\section*{How much NO does N$_2$O give when O atoms are lost at the walls?}

\textbf{Question.} I am modelling the gas phase for the oxynitridation of a silicon dioxide film. A closed, well-mixed volume at $1000\,^\circ$C and an initial pressure of $100$ kPa holds N$_2$ with a mole fraction of $0.1\,\%$ N$_2$O. My model has four steps:
\begin{equation}
\begin{array}{ll}
\mathrm{N_2O\to N_2+O} & \text{rate constant } k_1,\\
\mathrm{O+N_2O\to NO+NO} & \text{rate constant } bK,\\
\mathrm{O+N_2O\to N_2+O_2} & \text{rate constant } (1-b)K,\\
\mathrm{O\to wall} & \text{rate constant } k_w.
\end{array}
\label{eq:scheme}
\end{equation}
Here $K$ is the total rate constant for attack of O on N$_2$O, and $b$ is the fraction of attacks that form NO. That channel makes two molecules, so I multiplied the N$_2$O consumed by $2b$. With an assumed $b=0.6$ I get $1.20$ NO molecules per N$_2$O put in, whatever the wall does. This must be wrong. Which line is at fault, what is the right yield, and how far off am I?

\section*{Answer}

Your result is wrong because $2b$ is the mean number of NO molecules per \emph{attack}, and you applied it per \emph{N$_2$O molecule consumed}. With wall loss, fewer than half of the consumed molecules are consumed in an attack. Below I write out the wrong attempt, locate the fault by counting oxygen atoms, and redo the calculation.

\subsection*{Premises and notation}

All concentrations are numbers of molecules or atoms per unit volume. Write $x=[\mathrm{N_2O}]$, with initial value $x_0$, and let the gas start without O, NO or O$_2$. The premises are these.

\begin{enumerate}
\item Volume and temperature are constant and the gas is uniform, so concentrations change through the steps in \eqref{eq:scheme} and through nothing else. In particular, the model has no step that consumes NO, in the gas or at the oxide.
\item The N$_2$O is strongly diluted, and the concentration of N$_2$ is treated as constant. Its role as a collision partner in the dissociation is absorbed into the first-order constant $k_1$.
\item Wall loss is first order in $[\mathrm O]$, and an atom lost at the wall takes no further part in the reactions. I call $W$ the number of atoms lost in this way per unit gas volume.
\item The O atoms are in a steady state: their production and loss are set equal, and the oxygen held as free atoms is left out of the atom balance.
\end{enumerate}

The numbers of dissociations, attacks and wall losses per unit volume and time are
\begin{equation}
r_d=k_1x,\qquad r_a=Kx[\mathrm O],\qquad r_w=k_w[\mathrm O].
\label{eq:rates}
\end{equation}
An attack means a reactive encounter of O with N$_2$O through either channel.

\subsection*{The attempt (wrong)}

The following derivation contains one false line, and its result is wrong.

\textbf{Step 1.} The steady-state condition $r_d=r_a+r_w$ gives
\begin{equation}
[\mathrm O]=\frac{k_1x}{Kx+k_w}.
\label{eq:O}
\end{equation}

\textbf{Step 2.} Each dissociation and each attack removes one N$_2$O molecule, so
\begin{equation}
-\frac{dx}{dt}=r_d+r_a=k_1x\,\frac{2Kx+k_w}{Kx+k_w}.
\label{eq:dx}
\end{equation}

\textbf{Step 3.} ``A fraction $b$ of the reaction goes to NO, two molecules at a time'', so
\begin{equation}
\frac{d[\mathrm{NO}]}{dt}=2b\left(-\frac{dx}{dt}\right)
\qquad\text{(wrong)}.
\label{eq:bad}
\end{equation}

\textbf{Step 4.} Integration from the initial state gives
\begin{equation}
[\mathrm{NO}]_{\mathrm{wrong}}=2b\,(x_0-x)
\qquad\text{(wrong)}.
\label{eq:badresult}
\end{equation}
At complete decomposition this is $2bx_0$, which is your $1.20$ molecules of NO per initial N$_2$O.

\subsection*{The symptom}

\textbf{The result creates oxygen.} Each step in \eqref{eq:scheme} conserves oxygen atoms once those at the wall are counted. An N$_2$O molecule carries one oxygen atom, so the oxygen released must reappear as
\begin{equation}
x_0-x=[\mathrm{NO}]+2[\mathrm{O_2}]+W+[\mathrm O].
\label{eq:balance}
\end{equation}
This balance holds with or without the steady-state premise. No term on the right is negative, and therefore
\begin{equation}
[\mathrm{NO}]\le x_0-x.
\label{eq:ceiling}
\end{equation}
Equation \eqref{eq:badresult} breaks this bound for every $b>1/2$, including your value.

A smaller $b$ hides the fault without removing it. The reasoning of Step 3, applied to the other channel, gives $[\mathrm{O_2}]=(1-b)(x_0-x)$. The two gaseous products then contain
\begin{equation}
2b\,(x_0-x)+2(1-b)(x_0-x)=2(x_0-x)
\end{equation}
oxygen atoms per unit volume. That is twice the supply, for any $b$, before a single atom has been assigned to the wall.

\textbf{The result ignores the wall.} Let $k_w\to\infty$ at fixed $x$. By \eqref{eq:O} the concentration of O atoms tends to zero, and so does the rate of attacks. By \eqref{eq:dx} the N$_2$O still disappears, at the rate $k_1x$. In this limit the gas decomposes and no NO forms, yet \eqref{eq:badresult} predicts as much NO as it does with an inert wall.

\subsection*{The faulty line}

Steps 1 and 2 follow from the premises, and Step 4 integrates Step 3 correctly. The fault is in \eqref{eq:bad}. Inserting \eqref{eq:dx} shows what that line claims:
\begin{equation}
\frac{d[\mathrm{NO}]}{dt}=2b\,r_d+2b\,r_a
\qquad\text{(wrong)}.
\end{equation}
The first term credits NO to the dissociation $\mathrm{N_2O\to N_2+O}$, which makes none. The fraction $b$ divides the attacks between two channels, so it must multiply the rate of attacks. The correct line is
\begin{equation}
\frac{d[\mathrm{NO}]}{dt}=2b\,r_a=2bKx[\mathrm O].
\label{eq:good}
\end{equation}

To see how attacks and consumption are related, follow one O atom. It attacks N$_2$O, instead of reaching the wall, with probability
\begin{equation}
p=\frac{r_a}{r_a+r_w}=\frac{Kx}{Kx+k_w}.
\label{eq:p}
\end{equation}
Making the atom costs one N$_2$O molecule, and with probability $p$ the atom destroys a second. On average, one dissociation thus consumes $1+p$ molecules and leads to $p$ attacks. The number of attacks per molecule consumed is
\begin{equation}
f(x)=\frac{r_a}{r_d+r_a}=\frac{p}{1+p}=\frac{Kx}{2Kx+k_w}.
\label{eq:f}
\end{equation}
This equals $1/2$ for $k_w=0$ and is smaller for $k_w>0$. The slip amounts to setting $f=1$.

\subsection*{The mended derivation}

Divide \eqref{eq:good} by \eqref{eq:dx}, using \eqref{eq:O}. Both the time and $k_1$ drop out:
\begin{equation}
-\frac{d[\mathrm{NO}]}{dx}=2b\,f(x)
=b\left(1-\frac{k_w}{2Kx+k_w}\right).
\label{eq:slope}
\end{equation}
Since $x$ decreases monotonically, it can serve as the variable of integration. With $[\mathrm{NO}]=0$ at $x=x_0$,
\begin{equation}
[\mathrm{NO}]=b\int_x^{x_0}\left(1-\frac{k_w}{2Kx'+k_w}\right)dx',
\end{equation}
and the result is
\begin{equation}
\boxed{\;[\mathrm{NO}]=b\left\{x_0-x-\frac{1}{2}\frac{k_w}{K}
\ln\frac{2Kx_0+k_w}{2Kx+k_w}\right\}\;}
\label{eq:result}
\end{equation}
under the four premises above.

The logarithmic term is the oxygen lost at the wall. The number of wall losses per molecule consumed is $r_w/(r_d+r_a)=k_w/(2Kx+k_w)$, which integrates to
\begin{equation}
W=\frac{1}{2}\frac{k_w}{K}\ln\frac{2Kx_0+k_w}{2Kx+k_w}.
\label{eq:W}
\end{equation}
Let $A=\int_x^{x_0}f\,dx'$ be the number of attacks per unit volume. Comparison of \eqref{eq:slope} and \eqref{eq:W} gives
\begin{equation}
A=\frac{1}{2}(x_0-x-W),\qquad [\mathrm{NO}]=2bA,\qquad [\mathrm{O_2}]=(1-b)A.
\label{eq:count}
\end{equation}
Each attack accounts for two N$_2$O molecules, the one that supplied the atom and the one that was hit. Each wall loss accounts for one. The two NO molecules per successful attack cancel against the two N$_2$O molecules per attack, which is why the prefactor in \eqref{eq:result} is $b$.

Both symptoms are now gone. From \eqref{eq:count},
\begin{equation}
[\mathrm{NO}]+2[\mathrm{O_2}]+W=2bA+2(1-b)A+W=x_0-x,
\end{equation}
which is the oxygen balance \eqref{eq:balance} with the free atoms left out according to premise 4. For $k_w\to0$ the wall term vanishes and $[\mathrm{NO}]\to b(x_0-x)$, which respects \eqref{eq:ceiling} for every $b\le1$. For $k_w\to\infty$ the wall term tends to $x_0-x$ and $[\mathrm{NO}]\to0$.

To attach a time to each value of $x$, separate the variables in \eqref{eq:dx} and use
\begin{equation}
\frac{Kx+k_w}{x(2Kx+k_w)}=\frac1x-\frac{K}{2Kx+k_w}.
\end{equation}
Integration gives
\begin{equation}
k_1t=\ln\frac{x_0}{x}-\frac12\ln\frac{2Kx_0+k_w}{2Kx+k_w}.
\label{eq:time}
\end{equation}
The constant $k_1$ thus fixes how soon a given conversion $1-x/x_0$ is reached, while \eqref{eq:result} fixes how much NO has formed by then.

The solution also supplies a condition for premise 4 to be self-consistent. Differentiating \eqref{eq:O} with the help of \eqref{eq:dx} gives
\begin{equation}
\frac{1}{r_d}\left|\frac{d[\mathrm O]}{dt}\right|
=\frac{k_1}{k_w}(1-p)^2(1+p)\le\frac{k_1}{k_w},
\qquad
\frac{[\mathrm O]}{x}\le\frac{k_1}{k_w}.
\label{eq:ss}
\end{equation}
The first inequality follows from $(1-p)^2(1+p)=(1-p)(1-p^2)\le1$, and the second directly from \eqref{eq:O}. For $k_1\ll k_w$, the dropped derivative is therefore small against the production rate, and the free atoms are few against the remaining N$_2$O, all along the steady-state solution.

\subsection*{The size of the error}

Define the error factor $E$ as the wrong concentration divided by the correct one at the same conversion:
\begin{equation}
E=\frac{[\mathrm{NO}]_{\mathrm{wrong}}}{[\mathrm{NO}]}
=\frac{x_0-x}{A}
=2\left(1-\frac{W}{x_0-x}\right)^{-1}.
\label{eq:E}
\end{equation}
It is independent of $b$ and $k_1$. The first factor comes from overlooking that an attack accounts for two N$_2$O molecules. The second factor comes from crediting NO to molecules whose oxygen went to the wall, and it exceeds 1 for any $k_w>0$.

By the definition of $A$, $1/E$ is the mean of $f$ over the interval from $x$ to $x_0$. Since $df/dx=Kk_w/(2Kx+k_w)^2>0$, this mean falls as the gas is used up, so the error grows with conversion. In terms of
\begin{equation}
u_0=\frac{2Kx_0}{k_w},
\end{equation}
its values at the start and at complete decomposition are
\begin{equation}
E_{\mathrm{start}}=2+\frac{2}{u_0},\qquad
E_{\mathrm{end}}=\frac{2}{1-\ln(1+u_0)/u_0},
\label{eq:Eends}
\end{equation}
and the correct final yield per initial N$_2$O molecule is
\begin{equation}
Y=\frac{[\mathrm{NO}]_{x\to0}}{x_0}
=b\left[1-\frac{\ln(1+u_0)}{u_0}\right].
\label{eq:Y}
\end{equation}

For numbers, treat your mixture as an ideal gas. At $T=1273$ K the total concentration is $P/(k_BT)=5.69 \times 10^{18}\ \mathrm{cm^{-3}}$, where $P$ is the initial pressure, so $x_0=5.69 \times 10^{15}\ \mathrm{cm^{-3}}$. Besides your assumed $b=0.6$, I take the assumed model parameters
\begin{equation}
k_1=0.5\ \mathrm{s^{-1}},\qquad
K=5 \times 10^{-15}\ \mathrm{cm^3\,s^{-1}},\qquad
k_w=50\ \mathrm{s^{-1}}.
\end{equation}
All the numbers below are results of this model. The bound in \eqref{eq:ss} is $k_1/k_w=0.010$. Initially $Kx_0=28.4\ \mathrm{s^{-1}}$, so an O atom attacks with probability $p=0.363$, and $u_0=1.14$. Equations \eqref{eq:time}, \eqref{eq:badresult}, \eqref{eq:result} and \eqref{eq:E} then give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$1-x/x_0$ & $t$ (s) & $[\mathrm{NO}]/x_0$, wrong & $[\mathrm{NO}]/x_0$, correct & $E$\\
\hline
$\to0$ & $\to0$ & $\to0$ & $\to0$ & $3.76$\\
$0.1$ & $0.156$ & $0.120$ & $0.0312$ & $3.85$\\
$0.5$ & $1.08$ & $0.600$ & $0.137$ & $4.38$\\
$0.9$ & $3.95$ & $1.08$ & $0.196$ & $5.51$\\
$\to1$ & $\to\infty$ & $1.20$ & $0.199$ & $6.02$\\
\hline
\end{tabular}
\end{center}

At complete decomposition the correct NO concentration is $1.13 \times 10^{15}\ \mathrm{cm^{-3}}$, against the wrong $6.83 \times 10^{15}\ \mathrm{cm^{-3}}$. Of the oxygen put in, $19.9\,\%$ ends in NO, $13.3\,\%$ in O$_2$ and $66.8\,\%$ at the wall. The slip overestimates the final NO by a factor of $6.02$, the product of a factor of two from the miscount of molecules and a factor of $3.01$ from the wall.

The error also depends on the dilution, through $u_0$. Changing the initial mole fraction at fixed temperature, pressure and rate constants leaves the wrong final yield at $1.20$, while \eqref{eq:Y} and \eqref{eq:Eends} give:

\begin{center}
\begin{tabular}{cccc}
\hline
N$_2$O mole fraction (\%) & $u_0$ & $Y$ & $E_{\mathrm{end}}$\\
\hline
$1$ & $11.4$ & $0.467$ & $2.57$\\
$0.1$ & $1.14$ & $0.199$ & $6.02$\\
$0.01$ & $0.114$ & $0.0317$ & $37.8$\\
\hline
\end{tabular}
\end{center}

For $u_0\to\infty$ the yield tends to $b$ and the error factor to two. For $u_0\ll1$, the expansion $\ln(1+u_0)=u_0-u_0^2/2+\dots$ gives, to leading order,
\begin{equation}
[\mathrm{NO}]_{x\to0}\simeq\frac{bKx_0^2}{k_w},\qquad
E_{\mathrm{end}}\simeq\frac{4}{u_0}=\frac{2k_w}{Kx_0}.
\end{equation}
In this limit the correct final NO concentration is quadratic in $x_0$, because one N$_2$O molecule must supply the atom and a second must intercept it before the wall does. The wrong result stays linear in $x_0$, so the factor by which it errs grows without bound as the N$_2$O is diluted.

The gap between the wrong and the correct final yield, which on the logarithmic axes of the figure measures $E_{\mathrm{end}}$, widens steadily toward low N$_2$O mole fractions. Both yields are plotted at $1000\,^\circ$C and $100$ kPa, with $b=0.6$ and the rate constants assumed above. The correct yield follows the dilute limit $bKx_0/k_w$ on the left and bends toward the inert-wall value $b$ on the right; these two limits cross at a mole fraction of $0.18\,\%$, where $Kx_0=k_w$ and an O atom is initially as likely to attack N$_2$O as to reach the wall.

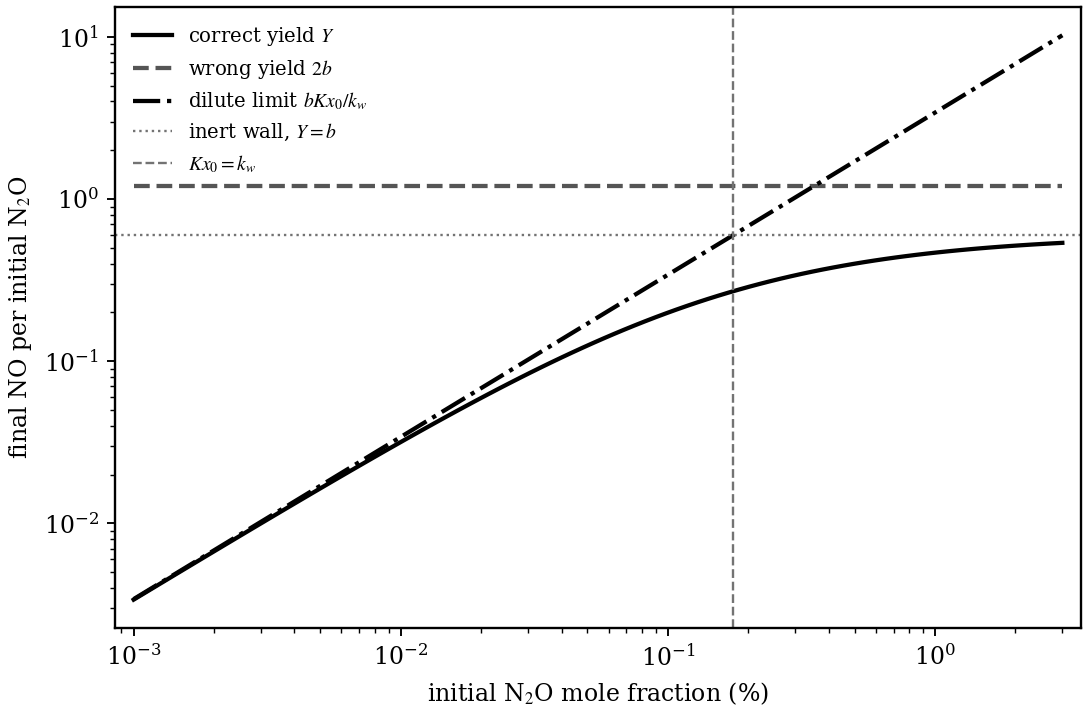

